RECOMBINATION CURRENT OF A TRANSPARENT ARSENIC EMITTER

PROBLEM

A shallow n-type emitter in silicon is doped with arsenic and covered by metal. The base injects holes into it. The emitter is a model system with the data below.

Conventions
• x = 0 is the metal–silicon interface. x = W is the emitter-side edge of the depletion layer.
• The hole current density J counts positive towards the metal, that is, along −x.
• V is the forward bias of the emitter–base junction, q the positive elementary charge.
• N(x) is the net density of ionised donors. nᵢ is the intrinsic density without bandgap narrowing.

Given conditions
• Temperature T = 300 K, bias V = 0.7 V.
• Donor profile N(x) = N₀ exp(−x²/L²) for 0 ≤ x ≤ W.
• N₀ = 2 × 10²⁰ cm⁻³, L = 40 nm, W = 100 nm.

Assumed model parameters
• Intrinsic density nᵢ = 10¹⁰ cm⁻³.
• Apparent bandgap narrowing ΔE = A ln(N/Nᵣ), with A = 15 meV and Nᵣ = 10¹⁷ cm⁻³, for N > Nᵣ.
• Hole diffusion coefficient D(x) = D₀ (N₀/N)^m, with D₀ = 3 cm²/s and m = 0.1.
• Surface recombination velocity of holes at the metal S = 2 × 10⁶ cm/s.
• Auger recombination inside the emitter at the rate (p − p₀)/τ, with 1/τ = C N² and C = 2 × 10⁻³¹ cm⁶/s. Here p is the hole density and p₀ its equilibrium value.

Tasks
(a) Derive the saturation current density J₀e for an emitter without internal recombination.
(b) Evaluate J₀e, and J at the given bias.
(c) Find the factor by which bandgap narrowing changes J₀e.
(d) Bound the error made by leaving out the Auger recombination.
(e) Find how J₀e responds to S.
(f) Keep N₀ and W/L fixed and stretch the profile in depth. Which L and which donor dose give a transparent-emitter value J₀e = 2 × 10⁻¹² A/cm²?

SOLUTION

(a) Derivation

Premises: steady state in one dimension; neutral emitter; low injection, so n = N; non-degenerate holes; flat electron quasi-Fermi level.

Step 1: equilibrium holes.
Define nᵢₑ² as the equilibrium product n₀p₀. The apparent narrowing is defined by

nᵢₑ² = nᵢ² exp(ΔE/kT).

It thereby includes the effect of electron degeneracy on the product. With n₀ = N,

p₀ = nᵢₑ²/N = nᵢ²/Neff,  Neff = N nᵢ²/nᵢₑ².

Neff is the doping that would give the same p₀ without narrowing.

Step 2: hole current.
Let Fn and Fp be the electron and hole quasi-Fermi energies. At low injection the electron density, and with it the distance from Fn to the valence band edge, keeps its equilibrium value. Hence

p = p₀ u,  u = exp[(Fn − Fp)/kT].

The hole current density along +x is μ p dFp/dx, where μ is the hole mobility. Since Fn is flat, dFp/dx = −(kT/u) du/dx. The Einstein relation for non-degenerate holes is μkT = qD. The current density towards the metal is therefore

J = q D p₀ du/dx.

Drift in the built-in field is contained in this expression, because p₀ varies with x.

Step 3: boundary conditions.
At the metal, holes recombine at the rate S(p − p₀) per unit area:

J(0) = q S p₀(0) [u(0) − 1].

At the depletion edge the quasi-Fermi levels are split by qV:

u(W) = exp(qV/kT).

Step 4: integration.
Without internal recombination J does not depend on x. Divide the current equation by qDp₀ and integrate:

u(W) − u(0) = (J/q) ∫₀ᵂ dx/(D p₀).

The surface condition gives

u(0) − 1 = (J/q) / [S p₀(0)].

Add the two lines and insert p₀ = nᵢ²/Neff:

exp(qV/kT) − 1 = (J/(q nᵢ²)) [ ∫₀ᵂ (Neff/D) dx + Neff(0)/S ].

Hence J = J₀e [exp(qV/kT) − 1], with

J₀e = q nᵢ² / [ ∫₀ᵂ (Neff/D) dx + Neff(0)/S ].

Call the bracket G = Gb + Gs, with the bulk term first and the surface term second.

Units
• Gb: cm⁻³ · cm / (cm² s⁻¹) = s cm⁻⁴.
• Gs: cm⁻³ / (cm s⁻¹) = s cm⁻⁴.
• J₀e: C · cm⁻⁶ / (s cm⁻⁴) = A cm⁻².

The two terms act as resistances in series. Every hole that enters the transparent emitter recombines at the metal.

(b) Evaluation

Bandgap narrowing.
The logarithmic law turns the exponential into a power:

nᵢₑ² = nᵢ² (N/Nᵣ)^γ,  γ = A/kT.

With kT = 25.9 meV, γ = 0.580.

The lowest donor density in the neutral emitter is N(W) = 3.86 × 10¹⁷ cm⁻³. It exceeds Nᵣ, so the law applies from 0 to W.

Effective doping at the metal.

Neff(0) = N₀ (Nᵣ/N₀)^γ = 2.43 × 10¹⁸ cm⁻³.

The narrowing there is ΔE = 114 meV.

Bulk term.
Set y = x/L and w = W/L = 2.50. Then

Neff = Neff(0) exp[−(1 − γ)y²],
D = D₀ exp(m y²).

The quotient is again a Gaussian:

Neff/D = [Neff(0)/D₀] exp(−βy²),  β = 1 − γ + m = 0.520.

Define

F(y) = ∫₀ʸ exp(−βs²) ds = ½ √(π/β) erf(√β y).

This gives

Gb = Neff(0) L F(w)/D₀.

With F(w) = 1.22 and L = 4.00 × 10⁻⁶ cm,

Gb = 2.43 × 10¹⁸ cm⁻³ × 4.00 × 10⁻⁶ cm × 1.22 / (3 cm²/s)
= 3.94 × 10¹² s cm⁻⁴.

Surface term.

Gs = 2.43 × 10¹⁸ cm⁻³ / (2 × 10⁶ cm/s)
= 1.22 × 10¹² s cm⁻⁴.

Sum.

G = 5.16 × 10¹² s cm⁻⁴.

Saturation current density.

J₀e = (1.60 × 10⁻¹⁹ C) × (10¹⁰ cm⁻³)² / (5.16 × 10¹² s cm⁻⁴)
= 3.11 × 10⁻¹² A/cm².

Current density at V = 0.7 V.

qV/kT = 27.1

J = J₀e [exp(qV/kT) − 1] = 1.79 A/cm².

Injection check.
The ratio p/N equals u nᵢ²/(Neff N). Here u rises with x, while Neff and N fall because γ < 1. The ratio is therefore largest at W:

p(W)/N(W) = nᵢ² exp(qV/kT) / [Neff(W) N(W)] = 8.44 × 10⁻⁴.

This is below one hundredth, consistent with the premise of low injection.

(c) Effect of bandgap narrowing

Set A = 0 and keep all other parameters. Then γ = 0, Neff = N and β = 1 + m. The same formula gives

J₀e(A = 0) = 4.93 × 10⁻¹⁴ A/cm².

Narrowing raises J₀e by the factor 63.1. The cause is the larger equilibrium hole density p₀: it raises the hole current for a given gradient of u, and it raises the surface recombination for a given u(0).

(d) Error from Auger recombination

Equations with recombination.
Scale the excess to one at the junction:

v = (u − 1)/[u(W) − 1],  v(W) = 1.

Let j = D p₀ dv/dx be the scaled particle flux towards the metal. With a prime for d/dx,

j′ = p₀ v/τ,  j(0) = S p₀(0) v(0).

The saturation current density of this emitter is q j(W), since recombination makes j vary with x.

Let vₜ and jₜ solve the same problem with 1/τ = 0. Then jₜ is constant and q jₜ = J₀e.

An identity for the difference.
Differentiate j vₜ − jₜ v. Since jₜ′ = 0,

(j vₜ − jₜ v)′ = j′ vₜ + j vₜ′ − jₜ v′.

The last two terms cancel, because both j vₜ′ and jₜ v′ equal D p₀ v′ vₜ′. At x = 0 both surface conditions hold, so j vₜ − jₜ v vanishes there. At x = W it equals j(W) − jₜ. Integration gives

j(W) − jₜ = ∫₀ᵂ (p₀ v vₜ/τ) dx.

Sign and size of v.
• v(0) = 0 would give j(0) = 0 and v = 0 throughout, against v(W) = 1.
• v(0) < 0 would give a negative flux and a falling v, also against v(W) = 1.
• Hence v(0) > 0. The flux is then positive and v rises to one at W, so 0 < v ≤ 1.

The bound.
Let g(x) = Neff(0)/S + ∫₀ˣ (Neff/D) dx′. From part (a), vₜ = g/G and jₜ = nᵢ²/G. Replacing v by its upper limit 1 gives

0 ≤ [j(W) − jₜ]/jₜ ≤ r,  r = ∫₀ᵂ g/(Neff τ) dx.

Leaving out internal recombination therefore gives a lower limit for the saturation current, and J₀e(1 + r) is an upper limit.

Insert the profile. The factor 1/(Neff τ) varies as exp[(1 − γ)y² − 2y²] = exp[−(1 + γ)y²]. Thus

r = C N₀² [ (L/S) I₁ + (L²/D₀) I₂ ],

I₁ = ∫₀ʷ exp[−(1 + γ)y²] dy = 0.705,
I₂ = ∫₀ʷ exp[−(1 + γ)y²] F(y) dy = 0.287.

Numbers with units:

C N₀² = 8.00 × 10⁹ s⁻¹
L/S = 2.00 × 10⁻¹² s
L²/D₀ = 5.33 × 10⁻¹² s

r = 0.0235.

The Auger recombination of the model raises the saturation current density by at most 2.4 %. It lies between 3.11 × 10⁻¹² and 3.18 × 10⁻¹² A/cm².

(e) Response to the surface recombination velocity

Gs varies as 1/S, and Gb does not contain S. Differentiate ln J₀e = ln(q nᵢ²) − ln(Gb + Gs):

d ln J₀e / d ln S = Gs/G = φ.

Here φ = 0.236. For a small relative change of S, J₀e changes by φ times that relative change. The surface condition gives the same number a second meaning: vₜ(0) = φ is the fraction of the junction excess u − 1 that remains at the metal.

For S → ∞ the surface term vanishes and

J₀e → q nᵢ²/Gb = 4.07 × 10⁻¹² A/cm².

This is the upper limit of the transparent formula for the given profile. It corresponds to equilibrium hole density at the metal.

Trial values of S, with r from part (d):

S = 1.00 × 10⁵ cm/s: J₀e = 5.67 × 10⁻¹³ A/cm², φ = 0.860, r = 0.238
S = 1.00 × 10⁶ cm/s: J₀e = 2.51 × 10⁻¹² A/cm², φ = 0.381, r = 0.0348
S = 1.00 × 10⁷ cm/s: J₀e = 3.83 × 10⁻¹² A/cm², φ = 0.0581, r = 0.0145

As S falls, J₀e falls and r grows. The transparent formula is then less tightly bounded, because the term (L/S) I₁ increases.

S is varied here at T = 300 K, with N₀ = 2 × 10²⁰ cm⁻³, L = 40 nm, W = 100 nm and the other model parameters held fixed. The transparent J₀e rises with S and levels off towards q nᵢ²/Gb above the crossover Gs = Gb at S = 6.17 × 10⁵ cm/s. The upper limit J₀e(1 + r) lies clearly above J₀e at small S and approaches it as S grows.

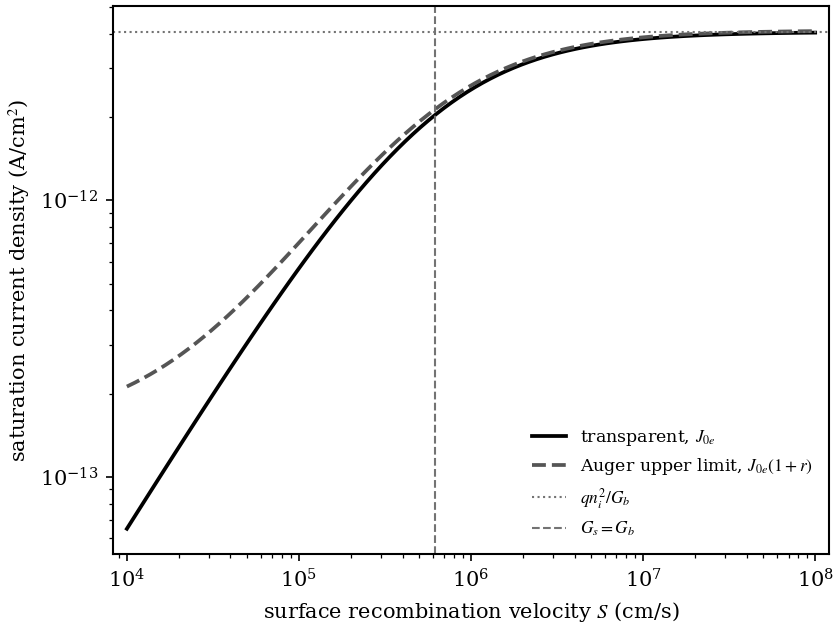

(f) Design for a target J₀e

Scaling.
With N₀ and w = W/L fixed, Neff(0), β and F(w) do not change. Gb is proportional to L, and Gs is independent of L. For a new length L′,

q nᵢ²/J₀e = Gb L′/L + Gs.

Solve for the stretch factor:

L′/L = (q nᵢ²/J₀e − Gs)/Gb.

Length.
For the target, q nᵢ²/J₀e = 8.01 × 10¹² s cm⁻⁴. Subtracting Gs and dividing by Gb gives

L′/L = 1.72
L′ = 69.0 nm
W′ = w L′ = 172 nm.

Dose.
The net number of donors per unit area in the neutral emitter is

Q = ∫₀ᵂ N dx = ½ √π N₀ L erf(w).

Original profile: Q = 7.09 × 10¹⁴ cm⁻².
Stretched profile: Q′ = Q L′/L = 1.22 × 10¹⁵ cm⁻².

The recipe must therefore raise depth and active dose by the same factor. A deeper drive-in at constant dose would lower N₀ and leave the premises of this scaling.

Transparency of the new profile.
In r the surface part grows as L and the bulk part as L²:

r′ = C N₀² [ (L′/S) I₁ + (L′²/D₀) I₂ ] = 0.0559.

With Auger recombination included, the saturation current density of the stretched emitter lies between 2 × 10⁻¹² and 2.11 × 10⁻¹² A/cm².

RESULTS FOR THE MODEL EMITTER

(a) J₀e = q nᵢ² / [ ∫₀ᵂ (Neff/D) dx + Neff(0)/S ], Neff = N nᵢ²/nᵢₑ²
(b) J₀e = 3.11 × 10⁻¹² A/cm²; J = 1.79 A/cm² at 0.7 V
(c) Increase by bandgap narrowing: factor 63.1
(d) Increase by Auger recombination: at most 2.4 %
(e) d ln J₀e / d ln S = 0.236
(f) L′ = 69.0 nm, Q′ = 1.22 × 10¹⁵ cm⁻²